# Choosing the sampling density when the node is misplaced

## Problem

A hydrogen atom (fixed point nucleus, non-relativistic) has the 2s-like trial function

$$\Psi=(r_n-r)\,e^{-\beta r},\qquad \beta=\frac1{a_0}-\frac1{r_n},$$

with its node at $r_n=$ 2.5 $a_0$. Draw $M=$ 10000 independent points from a density $\propto\rho$ and give them weights $w=\Psi^2/\rho$. Find the large-$M$ standard error of the energy for

1. $\rho=\Psi^2$,
2. the best possible $\rho$,
3. $\rho_\varepsilon=[(r-r_n)^2+\varepsilon^2]\,e^{-2\beta r}$ with $\varepsilon=$ 1 $a_0$.

Which choice also gives finite errors for the variance $\sigma^2$ of the local energy and for $\partial E/\partial r_n$ at fixed $\beta$?

## Solution

**Local energy.** Applying $H$ to $\Psi$, the $1/r$ terms cancel:

$$E_L=\frac{H\Psi}{\Psi}=-\frac{E_h(\beta a_0)^2}{2}+\frac{\kappa E_h a_0}{r-r_n},\qquad \kappa=1-\frac{2a_0}{r_n}.$$

At $r_n=2a_0$, $\kappa=0$ and $E_L$ is constant. Here $\beta=$ 0.600 $a_0^{-1}$ and $\kappa=$ 0.200.

Set $y=2\beta r$ and $t=2\beta(r-r_n)$. The data give $2\beta r_n=3$, so $t=y-3$. Averages over $\Psi^2$, written $\langle\cdot\rangle$, carry the weight $y^2t^2e^{-y}$, whose integral is 6. Since $\int_0^\infty y^2t\,e^{-y}dy=0$, $\langle 1/t\rangle=0$ and

$$E=-\tfrac12E_h(\beta a_0)^2,\qquad E_L-E=\frac gt,\qquad g=2\beta a_0\kappa E_h.$$

Thus $E=$ −0.180 $E_h$ and $g=$ 0.240 $E_h$.

**Error formula.** The estimate $\bar E=\sum wE_L/\sum w$ has error $\sum w(E_L-E)/\sum w$. If the integrals are finite, the central limit theorem gives $M\,\mathrm{Var}(\bar E)\to V$, with

$$V=\frac{\int\rho\,d^3r\;\int\Psi^4(E_L-E)^2/\rho\;d^3r}{\left(\int\Psi^2d^3r\right)^2}\;\ge\;\langle|E_L-E|\rangle^2 .$$

The bound is Cauchy–Schwarz, with equality for $\rho\propto\Psi^2|E_L-E|$. It cannot exceed $\sigma^2=\langle(E_L-E)^2\rangle$.

**1. $\rho=\Psi^2$.** With $\int_0^\infty y^2e^{-y}dy=2$, $V=\sigma^2=g^2/3=$ 0.0192 $E_h^2$. The standard error is $\sqrt{V/M}=$ 0.00139 $E_h$.

**2. Best $\rho$.** The parts of $\int y^2t\,e^{-y}dy$ on either side of the node cancel, so

$$\langle|E_L-E|\rangle=\frac g6\cdot2\int_3^\infty y^2(y-3)e^{-y}dy=9e^{-3}g .$$

This is 0.108 $E_h$, and the standard error is 0.00108 $E_h$. Choice 1 needs 1.66 times as many points for equal error.

**3. Regularised $\rho_\varepsilon$.** With $\eta=2\beta\varepsilon=$ 1.20,

$$V_\varepsilon=g^2\,\frac{6+2\eta^2}{36}\int_0^\infty\frac{y^2t^2e^{-y}}{t^2+\eta^2}\,dy .$$

Numerical integration gives $V_\varepsilon=$ 0.0128 $E_h^2$ and a standard error of 0.00113 $E_h$, between the other two.

$\varepsilon$ is varied in the plot of the standard error $\sqrt{V_\varepsilon/M}$, with $r_n=$ 2.5 $a_0$ and $M=$ 10000 held fixed. The curve passes through a minimum slightly above the error of choice 2 and rises towards that of choice 1 at both small and large $\varepsilon$.

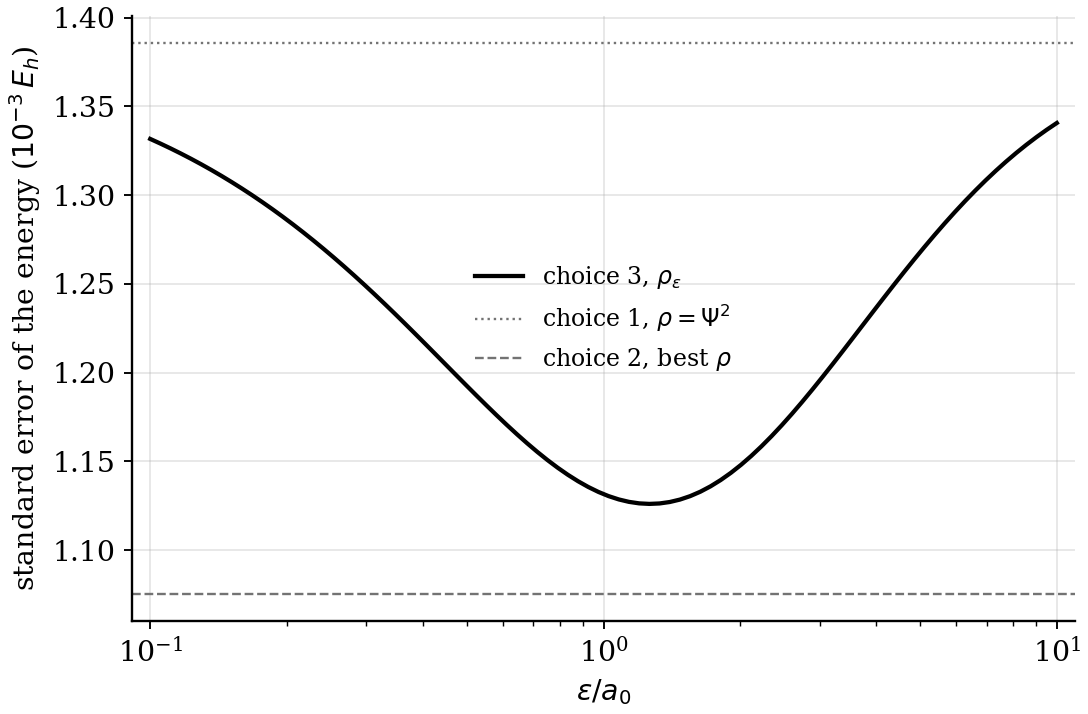

**Variance and gradient.** Estimate $\sigma^2$ by $S^2=\sum w(E_L-\bar E)^2/\sum w$. Replacing $\bar E$ by $E$ changes $S^2$ by $(\bar E-E)^2$, which is of order $1/M$. So $V$ applies with $E_L-E$ replaced by $(E_L-E)^2-\sigma^2$. Near the node its second integral behaves as

- $\int dt/t^2$ for choice 1: divergent;
- $\int dt/|t|$ for choice 2: logarithmically divergent, because this $\rho$ vanishes at the node;
- a finite integral for choice 3: at distance $d$ from the node $w\sim d^2$, so $wE_L\sim d$ and $wE_L^2$ is bounded.

For choice 3,

$$V_S=g^4\,\frac{6+2\eta^2}{36}\int_0^\infty\frac{y^2(1-t^2/3)^2e^{-y}}{t^2+\eta^2}\,dy ,$$

so $\sigma^2=$ 0.0192 $E_h^2$ has standard error 2.37 × 10⁻⁴ $E_h^2$.

The gradient is twice the covariance of $E_L$ with $\partial\ln\Psi/\partial r_n=1/(r_n-r)$. Since $E_L$ is linear in $1/(r_n-r)$,

$$\frac{\partial E}{\partial r_n}=-\frac{2\sigma^2}{\kappa E_ha_0}.$$

Its value is −0.192 $E_h/a_0$, with standard error 0.00237 $E_h/a_0$.

**Answer:** choice 2 minimises the energy error; of the three, choice 3 alone gives finite errors for all three quantities.